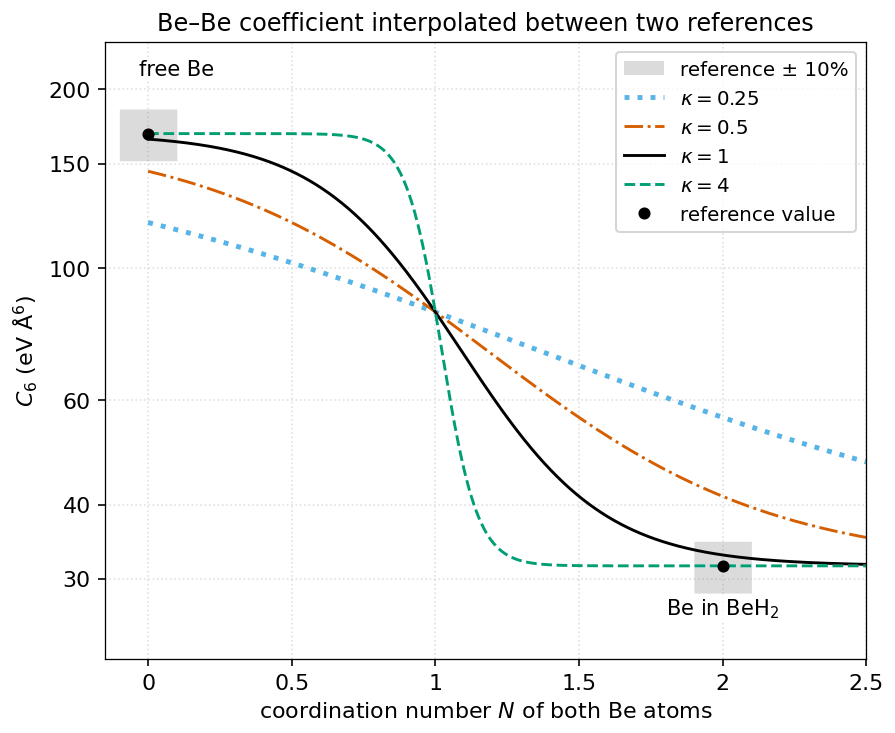

Suppose you want an interpolation that returns each beryllium reference within 10% yet changes gently with coordination. How large must $\kappa$ be?

Each atom weights a reference at coordination number $N_{\rm ref}$ by $e^{-\kappa(N-N_{\rm ref})^2}$. At $N=2$, the normalized weight of the wrong reference, free Be, is therefore

$$s=\frac{1}{1+e^{4\kappa}}.$$

Either atom of the pair can bring it in, so for small $s$ the relative error is

$$\frac{\Delta C_6}{C_{\rm h}}\approx 2s\left(\frac{C_{\rm m}}{C_{\rm h}}-1\right)\approx 2.36\,s.$$

Here $C_{\rm h}=31.5$ eV Å$^6$ is the hydride reference, from mean-field response theory, and $C_{\rm m}=68.7$ eV Å$^6$ is the mixed free–hydride coefficient, estimated with one effective excitation per atom. An error below 10% needs $s<0.042$, hence $\kappa\gtrsim0.8$.

Test this at the right-hand grey box: which curves cross it, and which pass above? For $\kappa=1$ the formula predicts an error of 4%, so the black curve should run a little less than halfway from the dot to the box's upper edge.

At $N=1$ the slope is $-\kappa(C_{\rm free}-C_{\rm h})$, so any excess in $\kappa$ is paid for in steepness. Of the four settings, choose the gentlest that crosses both boxes: $\kappa=1$.